The Vlasov equation as the semiclassical limit of the time-dependent Kohn–Sham equations

Note 1, at "the Kohn–Sham density matrix obeys iħ dρ/dt = [h, ρ]"

The electrons are nonrelativistic and spin-unpolarised, have mass m and charge −e, and feel no vector potential. Each spatial orbital obeys the time-dependent Kohn–Sham (TDKS) equation

iħ ∂φ_a/∂t = h φ_a,   h = −(ħ²/2m)∇² + v_s(r,t).   (1)

All potentials are potential energies of one electron. The Kohn–Sham potential is real and acts by multiplication:

v_s = v_ext + v_H + v_xc,   v_H(r,t) = (e²/4πε₀) ∫d³r′ n(r′,t)/|r − r′|.   (2)

Here n is the electron density, and v_ext includes any fixed positive background. We adopt the adiabatic local density approximation (LDA): v_xc = de_xc/dn, evaluated at n(r,t), where e_xc(n) is the exchange-correlation energy per volume of the uniform gas.

With time-independent occupations 0 ≤ c_a ≤ 1, the density matrix of one spin direction is

ρ(r₁,r₂,t) = Σ_a c_a φ_a(r₁,t) φ_a*(r₂,t),   n(r,t) = 2ρ(r,r,t).   (3)

Differentiate the product in (3), using (1) for the first factor and its complex conjugate for the second. Conjugation reverses the sign of i and leaves the real v_s unchanged, so

iħ ∂ρ/∂t = [−(ħ²/2m)(∇₁² − ∇₂²) + v_s(r₁,t) − v_s(r₂,t)] ρ.   (4)

This is iħ dρ/dt = [h, ρ] in the position representation.

Note 2, at "take the Wigner transform"

Introduce the midpoint r = (r₁ + r₂)/2 and the separation ξ = r₁ − r₂, and write σ(r,ξ,t) = ρ(r + ξ/2, r − ξ/2, t). Our convention for the Wigner function and its inverse is

f(r,p,t) = ∫d³ξ exp(−ip·ξ/ħ) σ(r,ξ,t),
σ(r,ξ,t) = ∫d³p exp(ip·ξ/ħ) f(r,p,t)/(2πħ)³.   (5)

The function f is dimensionless. It is real, because (3) gives σ(r,−ξ,t) = σ*(r,ξ,t).

Abbreviate dΓ = 2d³p/(2πħ)³, where the 2 counts spin. Setting ξ = 0 in the inverse transform gives the density. Applying (ħ/im)∇_ξ before setting ξ = 0 turns each orbital product into (ħ/2im)(φ*∇φ − φ∇φ*), which is the orbital's particle current. The density and the current density are therefore

n = ∫dΓ f,   J = ∫dΓ (p/m) f.   (6)

Assume that σ is smooth and decays in ξ fast enough for integration by parts and for differentiation under the integral sign. Then (5) gives two translation rules:

∇_ξ σ becomes (ip/ħ) f,   ξσ becomes iħ∇_p f.   (7)

The first follows from one integration by parts. The second follows from ξ exp(−ip·ξ/ħ) = iħ∇_p exp(−ip·ξ/ħ).

Note 3, at "the kinetic term gives free streaming"

The chain rule gives ∇₁ = ∇_r/2 + ∇_ξ and ∇₂ = ∇_r/2 − ∇_ξ. In the difference of the squares the terms ∇_r²/4 and ∇_ξ² cancel, leaving

∇₁² − ∇₂² = 2∇_r·∇_ξ.

After division of (4) by iħ, the kinetic term is (iħ/m)∇_r·∇_ξ σ. The first rule in (7) turns it into (iħ/m)(ip/ħ)·∇_r f = −(p/m)·∇_r f. The factors of ħ have cancelled without any expansion. Moving this term to the left, and suppressing the time argument, we have

∂f/∂t + (p/m)·∇_r f = (1/iħ) ∫d³ξ exp(−ip·ξ/ħ) [v_s(r + ξ/2) − v_s(r − ξ/2)] σ(r,ξ).   (8)

Since the transform (5) is invertible, (8) is equivalent to (4). Any departure from classical motion must come from its right side.

Note 4, at "expand the potential": the factor 1/24 and its sign

Let v_s have five continuous derivatives, and let M₅ bound its fifth derivative along any direction. The bracket in (8) is odd in ξ, so the even orders of the two Taylor expansions cancel and the odd orders double. The first order carries the factor 2 × (1/2) = 1, and the third carries 2 × (1/2)³/3! = 1/24:

v_s(r + ξ/2) − v_s(r − ξ/2) = (ξ·∇)v_s + (1/24)(ξ·∇)³v_s + R.   (9)

Each of the two Lagrange remainders is at most M₅(|ξ|/2)⁵/5!, so |R| ≤ M₅|ξ|⁵/(2⁴·5!).

The derivatives of v_s are taken at r and come out of the ξ integral. By the second rule in (7), each factor ξ_i becomes iħ ∂/∂p_i acting on f. The linear term acquires the coefficient iħ/(iħ) = 1 and gives ∇v_s·∇_p f. The cubic term acquires (iħ)³/(24iħ) = −ħ²/24, so its minus sign is i². Write ∂_i for ∂/∂r_i and sum over repeated Cartesian indices. Then

∂f/∂t + (p/m)·∇_r f − ∇v_s·∇_p f = −(ħ²/24)(∂_i∂_j∂_k v_s) ∂³f/∂p_i∂p_j∂p_k + Q.   (10)

The remainder Q is the right side of (8) with R in place of the bracket. Taking absolute values under the integral gives

|Q| ≤ [M₅/(2⁴·5! ħ)] ∫d³ξ |ξ|⁵ |σ(r,ξ)|.

Note 5, at "terms of order ħ⁴": what is small

The bound on Q has ħ in its denominator, so its order depends on what is held fixed. Let ℓ be a length and P a momentum, and suppose that

v_s = (P²/m) w(r/ℓ),   σ = (P/ħ)³ S(r/ℓ, Pξ/ħ),

where the dimensionless functions w and S also depend on the scaled time Pt/(mℓ). Substitution in (5) shows that f is then a function of r/ℓ, p/P and the scaled time, with no further ħ. The single dimensionless combination containing ħ is

λ = ħ/(ℓP).

The premise of the semiclassical limit is that certain bounds hold independently of λ throughout the time interval considered. They are bounds on the derivatives of w through the fifth, and on the absolute moments of S and of its spatial gradient through the fifth.

Each ∇_r now supplies 1/ℓ and each ∇_p supplies 1/P. The three terms on the left of (10) share the scale P/(mℓ). The cubic term has two more derivatives of each kind and a factor ħ², so its scale is λ²P/(mℓ). In the bound on Q, M₅ scales as P²/(mℓ⁵) and the integral as (ħ/P)⁵, so Q is at most a constant times λ⁴P/(mℓ). This is the meaning of Q = O(ħ⁴). The limit "ħ → 0" is the limit λ → 0, in which the potential varies over lengths long compared with the range ħ/P of the density matrix in ξ.

Note 6, at "the Vlasov-LDA equation"

As λ → 0 the right side of (10) vanishes relative to the scale of the left side, and the equation becomes

∂f/∂t + (p/m)·∇_r f − ∇v_s·∇_p f = 0.   (11)

It is closed by computing n from (6) and v_s from (2), which makes it nonlinear in f. Planck's constant remains in the measure dΓ and in the function e_xc(n). The expansion compared terms at given f and v_s, so v_xc passes from (2) into (11) as an input and is not expanded.

Consider a trajectory with dr/dt = p/m and dp/dt = −∇v_s. By the chain rule, the left side of (11) is the rate of change of f along it. The values of f are thus carried along classical trajectories, and by Liouville's theorem the flow preserves phase-space volume. In particular, if 0 ≤ f ≤ 1 holds initially, it holds at later times.

With the measure dΓ, the bound f ≤ 1 allows at most two electrons in a phase-space cell of volume (2πħ)³. We take 0 ≤ f ≤ 1 as the semiclassical form of the Pauli principle and impose it on the initial data of (11). It is a separate premise, since Note 8 exhibits a Wigner function that violates it.

Note 7, at "the hydrodynamic equations are unchanged"

Multiply (10) by a polynomial in p and integrate with dΓ, assuming that f decays fast enough in p for boundary terms to vanish. By (5), a moment of degree k is a kth derivative with respect to ξ at ξ = 0. Since R vanishes there as |ξ|⁵, Q contributes nothing to the moments of degree three or less.

Three integrations by parts move the p derivatives of the cubic term onto the polynomial, and they annihilate any polynomial of degree two or less. The multipliers 1 and p_i therefore give the same equations from (10) as from (11):

∂n/∂t + ∇·J = 0,   m ∂J_i/∂t + ∂_k Π_ik = −n ∂_i v_s,   (12)

where Π_ik = ∫dΓ p_i p_k f/m is the momentum flux. The equation for Π_ik is likewise common to both.

The first difference appears at degree three. For the multiplier p_z³ the integrations by parts give −6, and the cubic term becomes the source (ħ²/4) n ∂_z³v_s. The streaming term couples each moment to the next higher one, so this source feeds into Π_ik, then J, then n. Equations (10) and (11) can thus give different densities although both obey (12).

Note 8, at "no correction for quadratic potentials"

Let v_s be a polynomial of degree at most two in r, with arbitrary time-dependent coefficients. The bracket in (8) then equals (ξ·∇)v_s with no remainder. The Wigner function of the TDKS orbitals obeys (11) exactly in this case, whatever the value of λ.

The condition concerns the whole of v_s, and a quadratic v_ext does not ensure it. Take a film with uniform background density n₊ and an electron density n(z) that depends on the normal coordinate. Inside the film, Poisson's equation gives d²v_ext/dz² = e²n₊/ε₀, so v_ext is quadratic. It also gives d²v_H/dz² = −e²n/ε₀, and hence

d³v_s/dz³ = −(e²/ε₀) dn/dz + d³v_xc/dz³.

Even with e_xc = 0, the coefficient of the cubic term in (10) is nonzero wherever the density has a slope.

Agreement of the equations of motion also leaves the choice of state open. In one dimension take v_s = mΩ²z²/2, and put H = p²/2m + v_s. The lowest orbital is proportional to exp(−mΩz²/2ħ) and gives

σ = (mΩ/πħ)^(1/2) exp[−mΩ(z² + ξ²/4)/ħ].

The Gaussian integral in the one-dimensional form of (5) yields f = 2 exp(−2H/ħΩ), which equals 2 at the origin of phase space. The step function θ(ħΩ − H), with θ equal to 1 for positive argument and 0 otherwise, fills an ellipse of area 2πħ and so also holds one electron per spin. Both functions are constant along the trajectories and are stationary solutions of (11), but they are different states, and the first exceeds the bound f ≤ 1.

Note 9, at "the stationary state at T = 0 is Thomas–Fermi"

Let v_s be static and H = p²/2m + v_s(r). For f = Φ(H), the streaming term of (11) is Φ′(H)(p/m)·∇v_s and the force term is its negative. Any Φ whose density reproduces v_s through (2) therefore gives a stationary state. A step function is included, because H is constant along trajectories wherever v_s is differentiable. Stationarity by itself does not select a state.

Define the zero-temperature state as the minimiser, assumed to exist, of

E[f] = ∫d³r ∫dΓ (p²/2m) f + ∫d³r [n v_ext + n v_H/2 + e_xc(n)]   (13)

at fixed electron number and under the constraint 0 ≤ f ≤ 1. The minimisation takes two steps.

First hold n(r) fixed, which fixes the second integral. At each r let f₀ = θ(p_F − |p|), with p_F(r) chosen to give the density n(r). For any admissible f, the difference f − f₀ is nonpositive inside the sphere |p| = p_F and nonnegative outside it. Hence (p² − p_F²)(f − f₀) ≥ 0 at every p. On integration with dΓ the term in p_F² drops out, because f and f₀ have equal densities. What remains says that f has at least the kinetic energy of f₀.

Integrating over the sphere gives the density and the kinetic energy density τ:

n = p_F³/(3π²ħ³),
τ = p_F⁵/(10π²mħ³) = (3ħ²/10m)(3π²)^(2/3) n^(5/3).   (14)

With this τ, (13) is the Thomas–Fermi energy functional supplemented by e_xc.

Second, vary n with a Lagrange multiplier μ for the electron number. From (14), dτ/dn = p_F²/2m, and the functional derivative of the second integral in (13) is v_s. Where n > 0 the variation can have either sign, so p_F²/2m + v_s = μ. Where n = 0 the variation cannot be negative, so v_s ≥ μ. The two cases combine into

f₀ = θ(μ − H),   n = [2m(μ − v_s)]^(3/2)/(3π²ħ³),   (15)

with n = 0 where v_s ≥ μ. This is the Thomas–Fermi equation with the LDA potential included in v_s. Since f₀ is a function of H, it is a stationary solution of (11).

Note 10, at "the correction is small": the case of a sharp Fermi surface

In a uniform gas the orbitals are plane waves, and (5) returns their momentum occupation f₀ = θ(p_F − |p|). The TDKS and Vlasov descriptions then start from the same state. This f₀ is discontinuous, whereas the moment bounds of Note 5 would make it continuous, so the convergence of the expansion needs its own argument. Linear response supplies one.

Add to the constant v_s a perturbation δv_s = A exp[i(qz − ωt)], with q > 0 and Im ω > 0; real frequencies are reached as limits. The bracket in (8) becomes δv_s times exp(iqξ_z/2) − exp(−iqξ_z/2). These two exponentials shift the argument p_z of f₀ by −ħq/2 and +ħq/2 respectively. To first order in A, the left side of (8) is −i(ω − qp_z/m)δf, so

δf = δv_s [f₀(p_z + ħq/2) − f₀(p_z − ħq/2)]/[ħ(qp_z/m − ω)],   (16)

where the other two momentum components are unchanged. The difference in the numerator, divided by ħ, expands as q ∂f₀/∂p_z + (ħ²q³/24) ∂³f₀/∂p_z³ + …, with derivatives understood under the momentum integral. These are the force term and the cubic term of (10), with ∂_z replaced by iq.

Integrating f₀ over p_x and p_y with the weight 2/(2πħ)³ gives (p_F² − p_z²)/(4π²ħ³) for |p_z| < p_F. Define

u_F = p_F/m,   η = ħq/(2p_F),   y = ω/(q u_F),   N_F = mp_F/(π²ħ³).

The remaining integral over x = p_z/p_F has the form

G(y) = ∫ from −1 to 1 of (1 − x²) dx/(y − x) = 2y + (1 − y²)Λ(y),   (17)

with Λ(y) = ln[(y + 1)/(y − 1)], taken real for y > 1 and analytic in the upper half-plane. The closed form follows from 1 − x² = (1 − y²) + (y − x)(y + x).

In each term of (16), take the shifted momentum as integration variable. This replaces y by y + η in the first term and by y − η in the second. The response χ = δn/δv_s is then

χ = −(N_F/4) [G(y + η) − G(y − η)]/(2η).   (18)

The difference quotient expands as G′ + (η²/6)G‴ + …, and η²/6 = ħ²q²/(24p_F²) carries the coefficient of (10). Differentiating (17) gives G′ = 4 − 2yΛ and G‴ = −8/(y² − 1)², so

χ/N_F = yΛ/2 − 1 + η²/[3(y² − 1)²] + O(η⁴).   (19)

The first two terms are the Vlasov response, and the third comes from the ħ² term of (10). The singularities of G are its branch points at ±1. The series therefore converges when η is smaller than both |y − 1| and |y + 1|.

For real y between −1 and 1, Λ = ln[(1 + y)/(1 − y)] − iπ. The imaginary part of G is even in y and cancels from (18) at ω = 0. For η < 1 the static response is thus

χ(q,0) = −N_F F(η),
F(η) = 1/2 + [(1 − η²)/(4η)] ln[(1 + η)/(1 − η)] = 1 − η²/3 − η⁴/15 − ….   (20)

The Vlasov value is F = 1. It agrees with (15), whose derivative with respect to v_s at fixed μ is −N_F. The term −η²/3 agrees with (19) at y = 0.

Note 11, at "for example": a metal film

Take a metal film of thickness L = 10 nm, such as a wiring layer, and model it as jellium: electrons of free-electron mass in a uniform positive background filling 0 < z < L. The background density is n₊ = 3/[4π(r_s a₀)³], with a₀ the Bohr radius and an assumed r_s = 3. Assume also that the surfaces are walls which reflect the electrons specularly, and that e_xc is Dirac's exchange energy,

e_xc = −(3/4)(3/π)^(1/3)(e²/4πε₀) n^(4/3).

All numbers below belong to this model.

The uniform density n = n₊ makes v_s constant inside the film and solves (15). It has n = 5.97 × 10²² cm⁻³, a Fermi wave number k_F = p_F/ħ = 12.1 nm⁻¹ and a Fermi energy p_F²/2m = 5.57 eV. The plasma frequency ω_p = (ne²/mε₀)^(1/2) corresponds to ħω_p = 9.070 eV.

Consider standing waves δv_s ∝ cos(qz), with q = jπ/L and j a positive integer. In the Vlasov form of (16), reversing q is equivalent to reversing p_z. The sum of the solutions for q and −q is therefore even in p_z at z = 0 and z = L, which is the condition of specular reflection. The density wave produces δv_H = e²δn/(ε₀q²), whose slope is proportional to sin(qz) and vanishes at both walls, so it joins a constant potential outside. The Vlasov response of the uniform gas thus applies to these waves of the film. We compare it with the TDKS response (18) of the uniform gas at the same q, so that the comparison isolates the terms dropped from (10) and includes no quantum effect of the walls.

Exchange adds δv_xc = (d²e_xc/dn²)δn = −e²δn/(4ε₀k_F²), which is −η² times δv_H. A free oscillation has δv_ext = 0, and hence δv_s = (e²/ε₀q²)(1 − η²)δn. Combining this with δn = χδv_s and N_F = 3n/(mu_F²) gives the mode condition

3Y² χ/N_F = 1,   Y² = (1 − η²) ω_p²/(q u_F)².   (21)

The factor 1 − η² comes from v_xc and is kept in both descriptions, as Note 6 requires. For real y > 1 + η, (17) and (18) give

χ/N_F = (1/4) ∫ from −1 to 1 of (1 − x²) dx/[(y − x)² − η²],

and the Vlasov response is the same integral without η². The integral is positive, falls with y and rises with η². Each description therefore has at most one root of (21) in this range, and the TDKS root lies above the Vlasov root.

For large y the integral expands as χ/N_F = (1/3)[1/y² + (3/5 + η²)/y⁴ + …]. Solving (21) by iteration gives y² = Y² + 3/5 + η² + …, where the explicit η² is absent in the Vlasov case. To leading order in 1/Y, the TDKS frequency ω_KS and the Vlasov frequency ω_V thus obey

ω_KS² − ω_V² = (q u_F η)² = (ħq²/2m)².   (22)

For three standing waves, the static deviation 1 − F from (20) and its ħ² part η²/3 are:

j = 2:  q = 0.628 nm⁻¹,  η = 0.0260,  1 − F = 2.25 × 10⁻⁴,  η²/3 = 2.25 × 10⁻⁴
j = 10:  q = 3.14 nm⁻¹,  η = 0.130,  1 − F = 0.00565,  η²/3 = 0.00563
j = 20:  q = 6.28 nm⁻¹,  η = 0.260,  1 − F = 0.0228,  η²/3 = 0.0225

The frequencies follow from solving (21) numerically in three ways. The first two terms of (19) give ω_V, the first three give ω₂, and the full response (18) gives ω_KS:

j = 2:  ħω_V = 9.078 eV,  ħ(ω₂ − ω_V) = 0.0125 meV,  ħ(ω_KS − ω_V) = 0.0125 meV
j = 10:  ħω_V = 9.272 eV,  ħ(ω₂ − ω_V) = 8.26 meV,  ħ(ω_KS − ω_V) = 8.28 meV
j = 20:  ħω_V = 9.888 eV,  ħ(ω₂ − ω_V) = 152 meV,  ħ(ω_KS − ω_V) = 160 meV

All these roots satisfy y > 1 + η, so the series (19) converges at each of them. For j = 2, whose wavelength equals the film thickness, the TDKS frequency exceeds the Vlasov frequency by the fraction 1.4 × 10⁻⁶, and (22) reproduces the difference of their squares to within one percent. For j = 20, whose wavelength is 1 nm, the excess has grown to 1.6 percent, and the ħ² term of (10) accounts for 95 percent of that excess.

The TDKS and Vlasov curves merge at long wavelengths, where both approach ħω_p, and separate as j grows. The figure shows ħω_KS, ħω₂ and ħω_V from (21) against j = qL/π, treated as continuous, for L = 10 nm and r_s = 3. The curve for ω₂ stays close to that for ω_KS, so the ħ² term of (10) supplies most of the correction over the whole range shown.

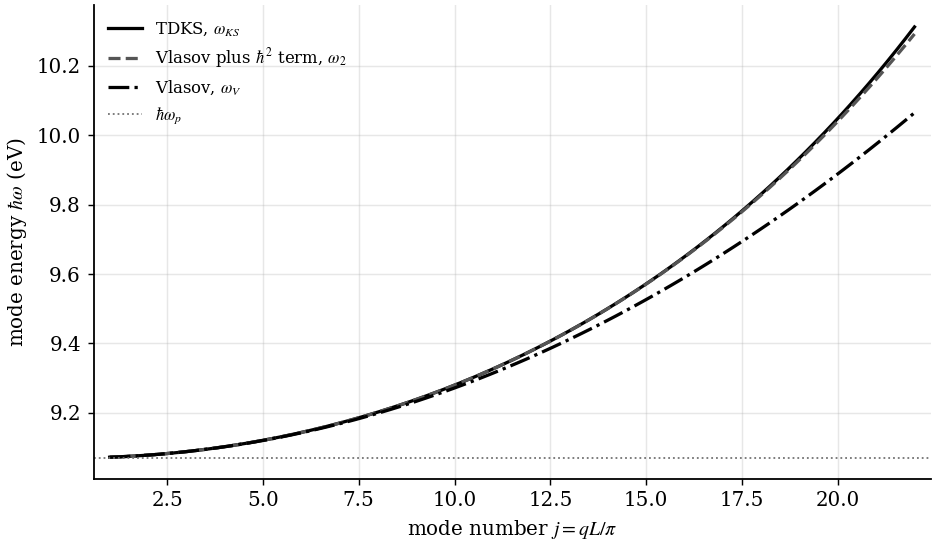

